**Straggling deficit of the fixed-free-path model: P⁺ in SiO₂**

**Problem**

A trajectory code follows 10 keV P⁺ ions in SiO₂, treated as a target of identical mean atoms. It places exactly one nuclear collision in each path of length L = 1/(Nπp_max²). Find the variance of nuclear energy loss per unit length, and its deficit relative to Poisson-distributed collisions with the same mean free path L.

Data:

- Masses: P 30.974 amu, Si 28.085 amu, O 15.999 amu
- Largest impact parameter: p_max = 1.4 Å
- Assumed atomic density: N = 6.6 × 10²² cm⁻³
- Assumed repulsion between P and a mean atom: V(r) = C/r², with C = 250 eV Å²

Premises: collisions are classical, elastic and independent, with target atoms free and initially at rest. Impact points are uniform over the disc of radius p_max. The energy transfer T(p) is evaluated at 10 keV for every collision. Electronic loss is omitted.

**Solution**

**1. Variance formulas.** Define, over the disc,

S = ∫ T 2πp dp and W = ∫ T² 2πp dp, for 0 ≤ p ≤ p_max.

Since πp_max² = 1/(NL), one collision has ⟨T⟩ = NLS and ⟨T²⟩ = NLW.

Let n collisions occur in a length ℓ that is a whole number of paths L. With n independent of the transfers, the law of total variance gives

Var(loss) = ⟨n⟩(⟨T²⟩ − ⟨T⟩²) + Var(n)⟨T⟩².

Both models have ⟨n⟩ = ℓ/L. Dividing by ℓ:

- Fixed path, Var(n) = 0: variance per length = NW − LN²S²
- Poisson, Var(n) = ℓ/L: variance per length = NW

The deficit is therefore LN²S². The mean loss per length is NS in both models.

**2. Energy transfer.** The mean-atom mass is M₂ = (M_Si + 2M_O)/3 = 20.03 amu. With M₁ the mass of P and E the ion energy:

- Centre-of-mass energy: E_c = E M₂/(M₁ + M₂) = 3.93 keV
- Head-on transfer: T_m = 4M₁M₂E/(M₁ + M₂)² = 9.54 keV
- Collision length: b = √(C/E_c) = 0.252 Å

The classical deflection angle is

θ = π − 2p ∫ dr / [r² √(1 − (p² + b²)/r²)],

integrated from r = √(p² + b²) to infinity. Substituting w = √(p² + b²)/r turns the integral into π/[2√(p² + b²)], so

θ = π[1 − p/√(p² + b²)],

T(p) = T_m sin²(θ/2) = T_m cos²{πp/[2√(p² + b²)]}.

**3. Integrals.** Put x = p/p_max, β = b/p_max = 0.180 and g(x) = cos²{πx/[2√(x² + β²)]}. Numerical integration from x = 0 to 1 gives

J₁ = ∫ 2x g dx = 0.0252

J₂ = ∫ 2x g² dx = 0.00868

Hence

S = πp_max² T_m J₁ = 1.48 keV Å²

W = πp_max² T_m² J₂ = 4.87 keV² Å²

**4. Result.** The path length is L = 1/(Nπp_max²) = 0.246 nm.

| Quantity | Value (keV²/nm) |
|---|---|
| Poisson variance, NW | 3.212 |
| Deficit, LN²S² | 0.2347 |
| Fixed-path variance, NW − LN²S² | 2.977 |

The units agree: NW has units nm⁻³ · keV² nm² = keV²/nm, and LN²S² has units nm · nm⁻⁶ · keV² nm⁴ = keV²/nm.

The fixed-path variance per unit length is compared with the Poisson variance as p_max varies, with L = 1/(Nπp_max²) following it and E = 10 keV, N = 6.6 × 10²² cm⁻³ and C = 250 eV Å² held fixed. The Poisson variance hardly changes, while the fixed-path variance rises towards it: the deficit shrinks as p_max grows and the path L becomes shorter.

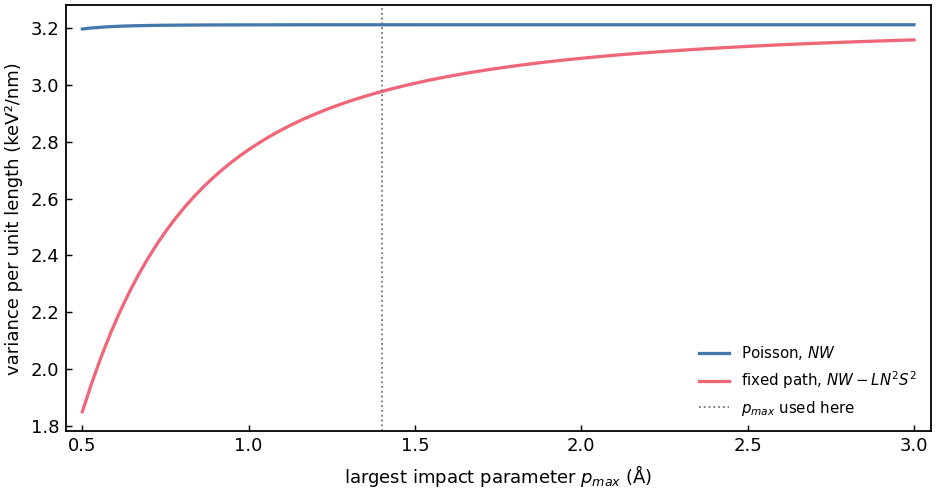

The relative variance deficit is LNS²/W = J₁²/J₂ = 7.31 %. The standard deviation over the same length is lower by 1 − √(1 − J₁²/J₂) = 3.72 %.

**Answer:** for this model target, one collision per fixed path gives 2.977 keV²/nm, against 3.212 keV²/nm for Poisson-distributed collisions.